\section*{Two-path Aharonov--Bohm oscillation of a nanowire shell}

An electron that can pass the core of a core--shell nanowire on either of two sides reaches the drain with a probability that oscillates in an axial magnetic field. For two single-pass amplitudes $t_1$ and $t_2$ whose paths enclose the flux $\Phi$, this page derives
\begin{equation}
T=|t_1|^2+|t_2|^2+2|t_1||t_2|\cos\!\left(\frac{2\pi\Phi}{\Phi_0}+\delta\right),\qquad \Phi_0=\frac{h}{e},
\label{eq:result}
\end{equation}
then the field period, and then the band of frequencies that replaces a single period when the shell has a finite thickness.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The electron has charge $-e$ with $e>0$. The field $B$ is uniform and points along the wire axis $z$. Cylindrical coordinates $(r,\theta,z)$ are centred on that axis, and $\theta$ grows anticlockwise for a viewer towards whom positive $B$ points.
\item The shell fills $r_i\le r\le r_o$. Electrons move in the shell and do not enter the core, but the field pierces both.
\item A source contact joins the shell at a point $s$ with $\theta=0$, and a drain contact joins it at a point $d$ with $\theta=\theta_d$, where $0<\theta_d<2\pi$. The two points may lie at different heights $z$. Each contact carries one orbital mode.
\item Both wire ends are grounded. An electron that misses the drain leaves through them and does not come back, so each path is passed once.
\item A path is a one-dimensional guide along which $\theta$ never reverses. Path 1 runs clockwise from $s$ to $d$, and path 2 runs anticlockwise.
\item The motion is phase coherent and conserves spin, and both spin directions have the same amplitudes. Zeeman splitting is left out. The splitting and joining amplitudes at $s$ and $d$ do not depend on $B$.
\item The temperature is zero and the bias is small, so all amplitudes are taken at the Fermi energy.
\end{enumerate}

\subsection*{Step 1: the phase that the field adds to one path}

Let $\ell$ be the arc length along a guide of total length $L$, and let $A_\ell$ be the component of the vector potential $\mathbf A$ along the guide. For charge $-e$ the Hamiltonian is
\begin{equation}
H=\frac{1}{2m}\left(-i\hbar\frac{d}{d\ell}+eA_\ell(\ell)\right)^2+U(\ell),
\label{eq:ham}
\end{equation}
where $U$ holds every potential along the guide. Suppose that $\psi_0$ solves the problem at energy $E$ without the vector potential. Define
\begin{equation}
\psi(\ell)=\exp\!\left(-\frac{ie}{\hbar}\int_0^{\ell}A_\ell(\ell')\,d\ell'\right)\psi_0(\ell).
\label{eq:gauge}
\end{equation}
The derivative of the exponential produces $-eA_\ell\psi$, which cancels the term $+eA_\ell\psi$:
\begin{equation}
\left(-i\hbar\frac{d}{d\ell}+eA_\ell\right)\psi
=\exp\!\left(-\frac{ie}{\hbar}\int_0^{\ell}A_\ell\,d\ell'\right)\left(-i\hbar\frac{d\psi_0}{d\ell}\right).
\label{eq:cancel}
\end{equation}
Applying the bracket a second time gives the same cancellation. Hence $H\psi=E\psi$, and $\psi$ is the solution in the field.

Equation \eqref{eq:cancel} also shows that the velocity operator acts on $\psi$ as it acts on $\psi_0$, apart from the common phase factor. The current is therefore unchanged, and so is the modulus of the transmission amplitude. What changes is the phase at the far end, $\ell=L$. With the contact amplitudes included, the amplitude of path $j$ is
\begin{equation}
t_j=|t_j|\,e^{i\alpha_j}\exp\!\left(-\frac{ie}{\hbar}\int_j\mathbf A\cdot d\mathbf l\right),\qquad j=1,2,
\label{eq:tj}
\end{equation}
where $\alpha_j$ is the phase at zero field and the integral runs from $s$ to $d$.

The single phase in \eqref{eq:tj} has no separate meaning. Under $\mathbf A\to\mathbf A+\nabla\chi$, with a single-valued function $\chi$, both line integrals grow by $\chi(d)-\chi(s)$. Both amplitudes then acquire the same factor, and the difference of their phases stays as it was. That difference is what we need.

\subsection*{Step 2: from line integrals to enclosed flux}

Take the symmetric gauge $\mathbf A=\tfrac{B}{2}(-y,x,0)$, whose curl is $B\hat{\mathbf z}$. Along any line,
\begin{equation}
\mathbf A\cdot d\mathbf l=\frac{B}{2}(x\,dy-y\,dx)=\frac{B}{2}\,r^2\,d\theta .
\label{eq:adl}
\end{equation}
Motion along the axis drops out, and so does radial motion. The two contacts can thus sit at different heights without any change in what follows.

Path 2 runs from $\theta=0$ up to $\theta_d$. Path 1 starts at the same point, which we may label $\theta=2\pi$, and runs down to $\theta_d$. Define the areas swept by the radius vector in the plane normal to the axis,
\begin{equation}
S=\frac12\int_{\theta_d}^{2\pi}r_1^2\,d\theta,\qquad
Q=\frac12\int_0^{\theta_d}r_2^2\,d\theta .
\label{eq:sectors}
\end{equation}
Both are positive. Because path 1 is run with falling $\theta$, the line integrals have opposite signs:
\begin{equation}
\int_1\mathbf A\cdot d\mathbf l=-BS,\qquad \int_2\mathbf A\cdot d\mathbf l=+BQ .
\label{eq:lines}
\end{equation}
The sum $A=S+Q$ is the area enclosed by the two paths when they are projected onto that plane, and $\Phi=BA$ is the enclosed flux. Inserting \eqref{eq:lines} into \eqref{eq:tj} and using $e/\hbar=2\pi/\Phi_0$, we get
\begin{equation}
\arg t_1-\arg t_2=\alpha_1-\alpha_2+\frac{e}{\hbar}B(S+Q)=\delta+\frac{2\pi\Phi}{\Phi_0},
\qquad \delta=\alpha_1-\alpha_2 .
\label{eq:phasediff}
\end{equation}

\subsection*{Step 3: adding the amplitudes}

The two paths end in the same mode of the drain, so their amplitudes add before the square is taken:
\begin{equation}
T=|t_1+t_2|^2=|t_1|^2+|t_2|^2+2\,\mathrm{Re}(t_1t_2^*) .
\label{eq:add}
\end{equation}
The product $t_1t_2^*$ has modulus $|t_1||t_2|$ and the phase \eqref{eq:phasediff}. Its real part gives the cosine, which proves \eqref{eq:result}.

Three consequences follow directly.
\begin{itemize}
\item The average over one period of $\Phi$ is $|t_1|^2+|t_2|^2$, the sum of the separate probabilities.
\item The extremes are $(|t_1|+|t_2|)^2$ and $(|t_1|-|t_2|)^2$. Since a probability cannot exceed 1, the moduli must obey $|t_1|+|t_2|\le1$.
\item With the drain and the wire ends at one potential and the source at a bias $V$ from it, the Landauer--B\"uttiker formula gives a drain current of magnitude $GV$ with $G=(2e^2/h)\,T$. The factor 2 counts the two spin directions, so $G$ oscillates as $T$ does.
\end{itemize}

\subsection*{Step 4: the period in field}

The cosine has the smallest period $2\pi$. If neither amplitude vanishes, $T$ therefore repeats when $\Phi$ grows by $\Phi_0$ and not for any smaller step. At fixed area this means
\begin{equation}
\Delta B=\frac{h}{eA},\qquad f=\frac{1}{\Delta B}=\frac{eA}{h},
\label{eq:period}
\end{equation}
where $f$ is the position of the oscillation on the frequency axis of a Fourier transform over $B$. The effective mass and the potential $U$ enter $|t_j|$ and $\delta$, but they do not enter $\Delta B$.

\subsection*{Step 5: what fixes the phase offset}

Reversing the field in \eqref{eq:result} gives
\begin{equation}
T(\Phi)-T(-\Phi)=-4|t_1||t_2|\sin\delta\,\sin\!\left(\frac{2\pi\Phi}{\Phi_0}\right).
\label{eq:odd}
\end{equation}
In the open arrangement used here this may differ from zero, because the grounded wire ends take up the remaining probability.

Now suppose that source and drain were the only two contacts, with one mode each. Current conservation would demand $T=1-|\rho|^2$, with $\rho$ the reflection amplitude at the source. For spin-conserving motion, reciprocity states that the scattering matrix at $-B$ is the transpose of the one at $B$. A diagonal element such as $\rho$ is then even in $B$, and $T$ must be even too. By \eqref{eq:odd}, a two-path form with non-zero $|t_1||t_2|$ is compatible with this if $\sin\delta=0$, that is, if $\delta$ is $0$ or $\pi$ up to multiples of $2\pi$. A freely varying $\delta$ thus requires further contacts.

\subsection*{Step 6: a shell of finite thickness}

A shell with $r_o>r_i$ offers many guides on each side. Let the guides on side 1 have zero-field amplitudes $a_m$ and swept areas $S_m$, and let those on side 2 have $b_n$ and $Q_n$. All of them join $s$ to $d$. By \eqref{eq:tj} and \eqref{eq:lines} the total amplitude is
\begin{equation}
t=\sum_m a_m e^{2\pi iBS_m/\Phi_0}+\sum_n b_n e^{-2\pi iBQ_n/\Phi_0}.
\label{eq:many}
\end{equation}
Squaring the modulus gives
\begin{equation}
\begin{aligned}
T={}&\Big|\sum_m a_m e^{2\pi iBS_m/\Phi_0}\Big|^2+\Big|\sum_n b_n e^{-2\pi iBQ_n/\Phi_0}\Big|^2\\
&+2\sum_{m,n}|a_m||b_n|\cos\!\left(\frac{2\pi B(S_m+Q_n)}{\Phi_0}+\delta_{mn}\right),
\end{aligned}
\label{eq:manyT}
\end{equation}
with $\delta_{mn}=\arg a_m-\arg b_n$.

\paragraph{Pairs on opposite sides.} Each term of the double sum is a two-path oscillation with its own area $A_{mn}=S_m+Q_n$. Every guide stays in the shell, so $r_i^2\le r^2\le r_o^2$ along it. Integrating $r^2/2$ over the full angle $2\pi$ gives
\begin{equation}
A_i=\pi r_i^2\;\le\;A_{mn}\;\le\;\pi r_o^2=A_o .
\label{eq:bounds}
\end{equation}
The limits are reached by two guides that both follow the inner wall, or both the outer wall, and are joined to $s$ and $d$ by radial pieces, which add no area. By \eqref{eq:period} the $h/e$ peak is spread over the band
\begin{equation}
\frac{eA_i}{h}\;\le\;f\;\le\;\frac{eA_o}{h}.
\label{eq:band}
\end{equation}

\paragraph{Pairs on the same side.} The first two terms of \eqref{eq:manyT} oscillate with the differences $S_m-S_{m'}$ and $Q_n-Q_{n'}$. For contacts on opposite sides of the wire, $\theta_d=\pi$, each integral in \eqref{eq:sectors} covers half the circle, and these differences are at most $(A_o-A_i)/2$ in size. Their frequencies therefore end at $e(A_o-A_i)/(2h)$. This lies below the $h/e$ band if
\begin{equation}
\frac{A_o-A_i}{2}<A_i,\qquad\text{that is}\qquad A_o<3A_i .
\label{eq:separate}
\end{equation}

\subsection*{Step 7: how the band looks in the field trace}

To see what a band does to the oscillation, take a model in which the areas $A_{mn}$ are spread evenly between $A_i$ and $A_o$ with equal weights and one common offset $\delta$. Write $D=A_o-A_i$, $\bar A=(A_i+A_o)/2$ and $C=2\sum_{m,n}|a_m||b_n|$. The double sum in \eqref{eq:manyT} becomes an average over the area:
\begin{equation}
\begin{aligned}
T_{\rm osc}(B)&=\frac{C}{D}\int_{A_i}^{A_o}\cos\!\left(\frac{2\pi BA}{\Phi_0}+\delta\right)dA\\
&=C\,\frac{\sin(\pi BD/\Phi_0)}{\pi BD/\Phi_0}\,\cos\!\left(\frac{2\pi B\bar A}{\Phi_0}+\delta\right).
\end{aligned}
\label{eq:envelope}
\end{equation}
The second line follows from the difference of two sines, $\sin u-\sin v=2\cos\frac{u+v}{2}\sin\frac{u-v}{2}$. The cosine oscillates with the period of the band centre, $h/(e\bar A)$. Its envelope first vanishes at
\begin{equation}
B_*=\frac{h}{eD},
\label{eq:bstar}
\end{equation}
which is the inverse of the width of the band \eqref{eq:band}. Counted in periods of the band centre, this field is $\bar A/D$.

The same field decides whether a Fourier transform can show the width. Transforming one component $e^{2\pi if_0B}$ over a record of total length $W$ centred at zero field gives
\begin{equation}
\int_{-W/2}^{W/2}e^{2\pi i(f_0-f)B}\,dB=\frac{\sin[\pi(f_0-f)W]}{\pi(f_0-f)},
\label{eq:window}
\end{equation}
a line whose first zeros lie at a distance $1/W$ from its top. The band is wider than this distance if $eD/h>1/W$, which is the condition $W>B_*$.

\subsection*{Illustration: InAs shell on a GaAs core}

Consider a GaAs/InAs core--shell nanowire of outer radius $r_o=$ 55~nm in an axial field. We take a circular cross-section and an assumed shell thickness of 10~nm, so that $r_i=$ 45~nm. The InAs shell is taken as the conducting region and the GaAs core as the region the electrons do not enter. The contacts sit on opposite sides of the wire. Equations \eqref{eq:period} and \eqref{eq:bounds} give:

\begin{center}
\begin{tabular}{lccc}
loop & area (nm$^2$) & $f$ (1/T) & $\Delta B$ (T)\\
\hline
inner wall & 6362 & 1.54 & 0.650\\
band centre & 7933 & 1.92 & 0.521\\
outer wall & 9503 & 2.30 & 0.435
\end{tabular}
\end{center}

The $h/e$ band thus runs from 1.54 to 2.30 per tesla. Same-side pairs end at 0.380 per tesla. The ratio $A_o/A_i$ is 1.49, which meets condition \eqref{eq:separate}, so the two groups of frequencies stay apart.

For evenly spread areas, \eqref{eq:bstar} places the first zero of the envelope at 1.32~T, or 2.52 periods of the band centre. A record with a total length of 8~T is longer than this and resolves the width of the band.

The plot below shows $T_{\rm osc}/C$ from \eqref{eq:envelope} against the field for this shell, with $r_i=$ 45~nm, $r_o=$ 55~nm and $\delta=0$. The oscillation shrinks between the two envelope curves, which cross at $B_*$, and returns beyond that field with a much smaller amplitude.

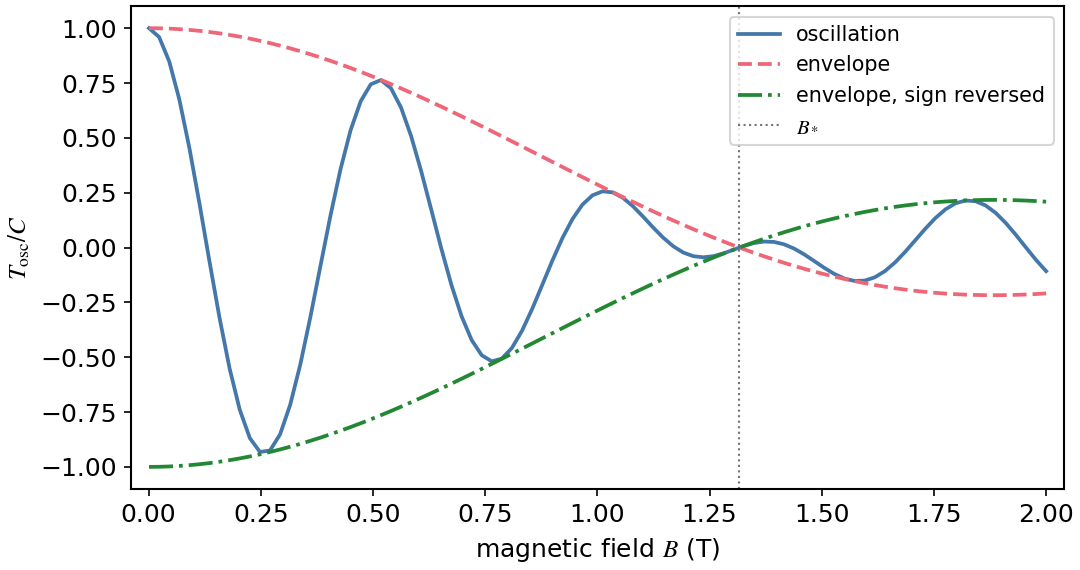

For the size of the signal, take one pair of guides with assumed moduli $|t_1|=$ 0.5 and $|t_2|=$ 0.3. Their sum is below 1, as Step 3 requires. The transmission then swings between 0.0400 and 0.640 about a mean of 0.340, and the conductance swings between 0.0800 and 1.28 in units of $e^2/h$.